Student: I simulate N identical molecules in a periodic cube of side L and take the self-diffusion coefficient from the mean-square displacement. You claim that my value is too small by an amount proportional to 1/L. If the forces between the molecules have a short range, how can the size of the box matter?

Lecturer: Through the momentum that a molecule passes to its surroundings. That momentum spreads as a flow, and we shall show that the flow falls off as the inverse of the distance, so that it reaches across the box. The cube has the volume V = L³, and its images are displaced by nL, where n runs over all triples of integers. The centre of mass of molecule j is at r_j. Positions are unwrapped: a molecule crossing a face is followed into the next cell. For a tagged molecule, number 1, the self-diffusion coefficient is

D = lim (t→∞) ⟨|r₁(t) − r₁(0)|²⟩/(6t).   (1)

The brackets denote the equilibrium average. I write D_PBC for the value with periodic boundary conditions and D_∞ for the value in the unbounded liquid at the same temperature and density. For a vector such as r, the length is |r|, the square is r² = r·r, the unit vector is r̂, and rr is the outer product. I is the unit tensor, Tr the trace and k_B Boltzmann's constant.

Student: And what are you assuming about the liquid?

Lecturer: There are three premises.

(A) The liquid is in thermal equilibrium at temperature T. Its dynamics conserves momentum, and the total momentum is zero.

(B) The mean flow caused by a weak force obeys the linearised equations of an incompressible Newtonian fluid. The mass density ρ and the shear viscosity η are uniform and depend neither on L nor on the wavelength of the flow.

(C) A force F on the tagged molecule is handed to the fluid with a weight g(r), whose centre is held fixed when the flow is calculated. This weight is bounded, non-negative and spherically symmetric, has unit integral, and vanishes beyond a radius a < L/2. The molecule drifts with the g-weighted average of the flow velocity plus a slip velocity μ_s F. Neither g nor μ_s depends on L.

Student: I distrust (C). I know neither the weight nor the slip of a molecule, so a formula that contains them is useless to me.

Lecturer: We leave both unspecified. The slip will cancel, and the weight will drop out of the term in 1/L.

Student: But there is no force F in my simulation. The molecule wanders by thermal motion.

Lecturer: Linear response connects the two. By (A), the centre of mass R = (1/N) Σ_j r_j is at rest, so (1) is unchanged if we replace r₁ by r₁ − R. Let u be the rate of change of r₁ − R, and add the energy −F·(r₁ − R) to the Hamiltonian. The fluctuation–dissipation theorem, valid to first order in F about thermal equilibrium, says that the mean of u tends to μF, with the mobility

μ = (1/(3k_B T)) ∫₀^∞ ⟨u(0)·u(t)⟩ dt = D/(k_B T).   (2)

The second equality is the Green–Kubo form of (1). The mobility is a scalar because a second-rank tensor that is unchanged by the rotations of a cube is a multiple of I.

Now take minus the gradient of the added energy with respect to each position. The term with r₁ gives the force F on the tagged molecule. The term with R gives −F/N on each of the N molecules, which at uniform density is −F/V per unit volume. With the tagged molecule at the origin, and its images included, the force density on the fluid is

f(r) = F [Σ_n g(r + nL) − 1/V].   (3)

Student: That uniform counterforce looks like a device for making a sum converge. Why can't I drop it?

Lecturer: It follows from measuring displacements relative to the centre of mass. Without it the total momentum would grow as Ft, against (A), and there would be no steady drift from which to read a mobility. With it the force on each cell adds up to zero.

By (B), the flow velocity v and the pressure p obey

ρ ∂v/∂t = η∇²v − ∇p + f,   ∇·v = 0.   (4)

Expand every periodic field as v(r) = Σ_k v_k exp(ik·r), with wave vectors k = 2πn/L. Define ĝ(k) = ∫ g(r) exp(−ik·r) d³r, which is real by symmetry and equals 1 at k = 0. The coefficients of (3) are then f_k = ĝ(k)F/V for k ≠ 0, and f₀ = 0. The k = 0 part of (4) says that v₀ is constant. Since ρVv₀ is the total momentum, v₀ = 0.

Student: You still have an unknown pressure in every other mode.

Lecturer: Incompressibility removes it. It requires k·v_k = 0, while the pressure term −ik p_k points along k. The projector Q = I − kk/k² therefore leaves v_k unchanged and annihilates the pressure term. Applying it to (4) gives

ρ dv_k/dt = −ηk² v_k + ĝ(k) Q·F/V.   (5)

For a fluid that starts at rest, the solution is

v_k(t) = [1 − exp(−ηk²t/ρ)] ĝ(k) Q·F/(ηk²V).   (6)

These are the shear modes of the liquid. The slowest has |k| = 2π/L and the relaxation time ρL²/(4π²η). The mobility refers to t → ∞, where the square bracket is 1 and the density has dropped out. Summing the modes, we get the steady flow v(r) = ∫ G_PBC(r − r′)·F g(r′) d³r′, with

G_PBC(r) = (1/V) Σ_(k≠0) exp(ik·r) Q/(ηk²).   (7)

Student: I see no inverse distance in that.

Lecturer: Take the unbounded liquid, where (1/V) Σ_k becomes ∫ d³k/(2π)³, and write Q/k² = I/k² − kk/k⁴. The function 1/k² is the Fourier transform of 1/(4π|r|). Because ∇²|r| = 2/|r|, the tensor kk/k⁴ is the transform of ∇∇|r|/(8π) = (I − r̂r̂)/(8π|r|). Subtracting the second from I times the first gives the Oseen tensor,

G_∞(r) = (I + r̂r̂)/(8πη|r|).   (8)

This is the flow that falls off as the inverse distance, and (7) is its periodic counterpart.

By (C), the drift is the flow averaged with g, plus the slip. A multiple of I equals one third of its trace times I, so in either geometry

μ = μ_s + (1/3) ∬ g(r) g(r′) Tr G(r − r′) d³r d³r′.   (9)

From (8), Tr G_∞ = 1/(2πη|r|). Since Tr Q = 2, equation (7) gives Tr G_PBC = φ(r)/(2πη), where

φ(r) = (4π/V) Σ_(k≠0) exp(ik·r)/k².   (10)

Subtract the two mobilities and multiply by k_B T, as (2) requires. The slip cancels, and we are left with

D_PBC − D_∞ = (k_B T/(6πη)) ∬ g(r) g(r′) ψ(r − r′) d³r d³r′,   (11)

where ψ(r) = φ(r) − 1/|r|.

Student: So the factor 6π did not come from Stokes's law for a sphere with a no-slip surface?

Lecturer: No surface condition was used. The factor 1/(6π) is the one third from the trace average times the 1/(2π) from the trace of the Oseen tensor.

Student: Then why not add up 1/|r + nL| over the images and be finished?

Lecturer: Because that sum diverges. The number of images in a shell of given thickness grows as the square of its radius, while each contributes the inverse of the radius. That sum leaves out the counterforce, which (10) contains through the missing term k = 0. We evaluate (10) by Ewald's method. Insert 1/k² = ∫₀^∞ exp(−k²s) ds:

φ(r) = 4π ∫₀^∞ ds (1/V) Σ_(k≠0) exp(ik·r − k²s).   (12)

Student: You have exchanged a sum and an integral, and the series (10) does not converge absolutely.

Lecturer: We need φ inside the double average (11), and that average replaces exp(ik·r) by ĝ(k)². For a bounded g of finite range, Σ_k ĝ(k)² converges by Parseval's theorem, and 1/k² is at most L²/(4π²). The averaged series thus converges and has non-negative terms, so the exchange is allowed.

Now split the integral at s = 1/(4κ²), where κ is any positive inverse length. Above the split we integrate term by term, and each wave vector contributes exp(−k²/(4κ²))/k². Below the split we add and subtract the term k = 0 and use the Poisson summation formula for a Gaussian,

(1/V) Σ_k exp(ik·r − k²s) = Σ_n (4πs)^(−3/2) exp(−|r + nL|²/(4s)).   (13)

For an image at the distance b = |r + nL|, the substitution w = b/(2√s) gives

4π ∫ (4πs)^(−3/2) exp(−b²/(4s)) ds = (2/(b√π)) ∫ exp(−w²) dw = erfc(κb)/b,   (14)

where s runs from 0 to 1/(4κ²) and w from κb to infinity. The last step is the definition of the complementary error function, erfc = 1 − erf. The subtracted term k = 0 is the constant −1/V, and its integral times 4π is −π/(κ²V). Collecting the three pieces, we have

φ(r) = Σ_n erfc(κ|r + nL|)/|r + nL| − π/(κ²V) + (4π/V) Σ_(k≠0) exp(ik·r) exp(−k²/(4κ²))/k².   (15)

The terms of both sums now decay with Gaussian factors.

Student: The term n = 0 is still infinite at r = 0, and that is where the molecule sits.

Lecturer: In ψ we subtract 1/|r| from it. What remains is −erf(κ|r|)/|r|, which is smooth and tends to −2κ/√π at the origin. Put κ = β/L, with β a pure number, and k = 2πn/L. Every term of ψ(0) then carries one factor 1/L, so that ψ(0) = −ξ/L, with

ξ = 2β/√π + π/β² − Σ_(n≠0) [erfc(β|n|)/|n| + exp(−π²n²/β²)/(πn²)].   (16)

Student: Your constant contains β, which you chose at will.

Lecturer: Changing β moves the point at which the integral (12) is split and leaves the integral the same, so ξ does not depend on β. Choose β = √π. The first two terms become 2 and 1, and

ξ = 3 − Σ_(n≠0) [erfc(√π |n|)/|n| + exp(−πn²)/(πn²)].   (17)

Vectors with equal n² form a shell. The first six shells contribute the following amounts to the sum:

n² = 1, with 6 vectors: 0.15566580
n² = 2, with 12 vectors: 0.00689915
n² = 3, with 8 vectors: 0.00013383
n² = 4, with 6 vectors: 0.00000327
n² = 5, with 24 vectors: 0.00000045
n² = 6, with 24 vectors: 0.00000002

Inserting their total in (17) gives

ξ = 2.837297.

With β = 2 instead, the first two terms of (16) add up to 3.042156, the same six shells contribute 0.204859, and the difference is again 2.837297.

Student: You dropped infinitely many shells. How do you know that they don't add up to something?

Lecturer: For w > 0 we have erfc(w) ≤ exp(−w²)/(w√π), so each term of the sum in (17) is at most 2 exp(−πn²)/(πn²). No triple of integers has n² = 7. The omitted terms therefore have n² ≥ 8, and each is at most exp(−πn²)/(4π). The sum of exp(−πn²) over all triples is the cube of the sum of exp(−πj²) over all integers j. Taking away the origin and the six listed shells, and dividing by 4π, bounds the omitted part by 1.3 × 10⁻¹¹.

Student: That settles ψ at one point. But (11) averages ψ over the unknown weight, and you promised that the weight would drop out.

Lecturer: For that we need the Laplacian of ψ. Applied to (10), the Laplacian multiplies each term by −k². The sum of exp(ik·r)/V over all k is the periodic array of delta functions, so ∇²φ = −4π [Σ_n δ(r + nL) − 1/V]. Also ∇²(1/|r|) = −4πδ(r). The delta functions at the origin cancel in the difference, and the nearest others lie at the distance L. Hence

∇²ψ = 4π/V   for |r| < L.   (18)

Since ∇²r² = 6, the function ψ(r) − (2π/3) r²/V is harmonic in that ball. By the mean-value theorem, its average over any sphere centred on the origin and lying in the ball equals its central value, −ξ/L.

In (11) the argument of ψ is the separation x = r − r′ of two points drawn independently from g. Its distribution is spherically symmetric, and |x| ≤ 2a < L, so the theorem applies to every sphere that occurs. Define the mean-square radius of the weight by r_g² = ∫ r² g(r) d³r. The average of r·r′ vanishes, so the average of x² is 2r_g², and

∬ g(r) g(r′) ψ(r − r′) d³r d³r′ = −ξ/L + 4πr_g²/(3L³).   (19)

Inserting this in (11) gives

D_∞ = D_PBC + (k_B T/(6πηL)) [ξ − 4πr_g²/(3L²)].   (20)

This holds for a cubic box under premises (A) to (C). The weight enters through the single number r_g², in a term of order 1/L³. To leading order in 1/L, the result is

D_∞ = D_PBC + ξ k_B T/(6πηL),   ξ = 2.837297.   (21)

The correction in (21) contains neither the size of the molecule nor its slip.

Student: The sign bothers me. All the images are pulled in the same direction, so they should drag the molecule along and make it faster.

Lecturer: The images come together with the counterforce, which pushes the whole fluid the other way, and (19) is the net effect of both. Its sign is fixed by the premises. Because r_g ≤ a < L/2, the second term in the square bracket of (20) is less than π/3, which is less than ξ. The bracket is positive, so D_PBC is smaller than D_∞ in every box that (C) admits.

Student: Then I shall run longer, or add some molecules, until the error goes away.

Lecturer: A longer run does not remove it, since (1) is already the equilibrium average at infinite time. As for adding molecules, let m be the mass of one. At fixed density L = (Nm/ρ)^(1/3), and the correction in (21) is

ΔD = (ξ k_B T/(6πη)) (ρ/m)^(1/3) N^(−1/3).   (22)

Halving it takes eight times as many molecules, and dividing it by ten takes a thousand times as many. The size term in (20) falls as 1/N, so its ratio to ΔD falls as N^(−2/3).

Student: To use (21) instead, I need a viscosity. Which one, and what if I don't have it?

Lecturer: It is the η of equation (4), the shear viscosity of the liquid that you simulate. You can also eliminate it. Let two boxes of sides L₁ and L₂, at the same temperature and density, give the values D₁ and D₂. By (21), the product L(D_∞ − D_PBC) is the same for both, so to that order

D_∞ = (L₂D₂ − L₁D₁)/(L₂ − L₁).   (23)

If the second box holds eight times as many molecules as the first, this reads D_∞ = 2D₂ − D₁.

Student: My box holds 512 water molecules at 298 K. How large is the correction there?

Lecturer: Represent the water by a model liquid with molecules of mass 18 amu, an assumed density of 1000 kg/m³ and an assumed viscosity of 0.0009 Pa·s. For the weight, assume a uniform ball of radius a = 0.2 nm, for which r_g² = 3a²/5. Take D_PBC = 2.00 × 10⁻⁹ m²/s as a made-up reading from the box. The numbers that follow belong to this model.

The side of the box is

L = (Nm/ρ)^(1/3) = 2.48 nm,

so the condition a < L/2 is met. The thermal energy is k_B T = 4.11 × 10⁻²¹ J, and 6πηL = 4.21 × 10⁻¹¹ kg/s. Equation (21) then gives

ΔD = 2.77 × 10⁻¹⁰ m²/s,
D_∞ = D_PBC + ΔD = 2.28 × 10⁻⁹ m²/s.

The value from the box lies 12.2% below D_∞.

Student: In a box that small, doesn't the size term of (20) spoil this? And how many molecules would I need to do without the correction?

Lecturer: The size term lowers the correction by 1.6 × 10⁻¹² m²/s, which is 0.57% of ΔD. For the number of molecules, use (22). To bring the deficit down from 12.2% to 1% of D_∞, the side must grow by a factor of 12.2 and the number of molecules by the cube of that factor. You would need about 9.2 × 10⁵ molecules, in a box of side 30 nm, in place of your 512.

The correction ΔD, as a percentage of D_∞, is plotted against the number of molecules from your box upwards, together with the size term of (20), at fixed temperature, density, viscosity and radius a. On the logarithmic axes ΔD is a straight line of slope −1/3, which reaches the target of 1% only at about 9.2 × 10⁵ molecules. The size term, with slope −1, lies well below the target already in your box and falls further behind as the box grows.

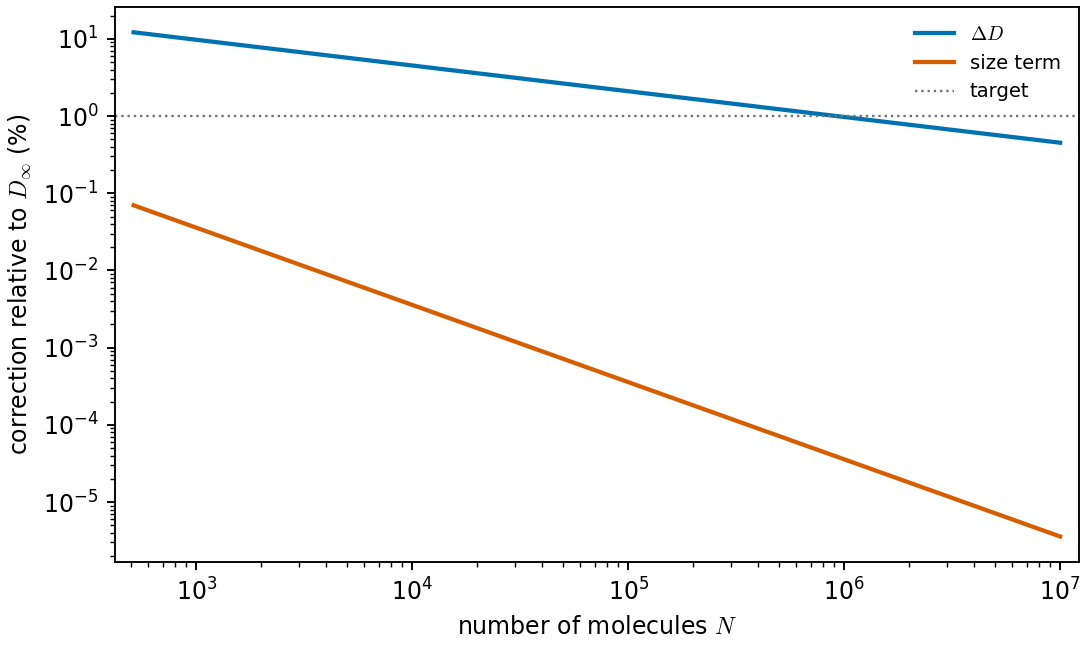

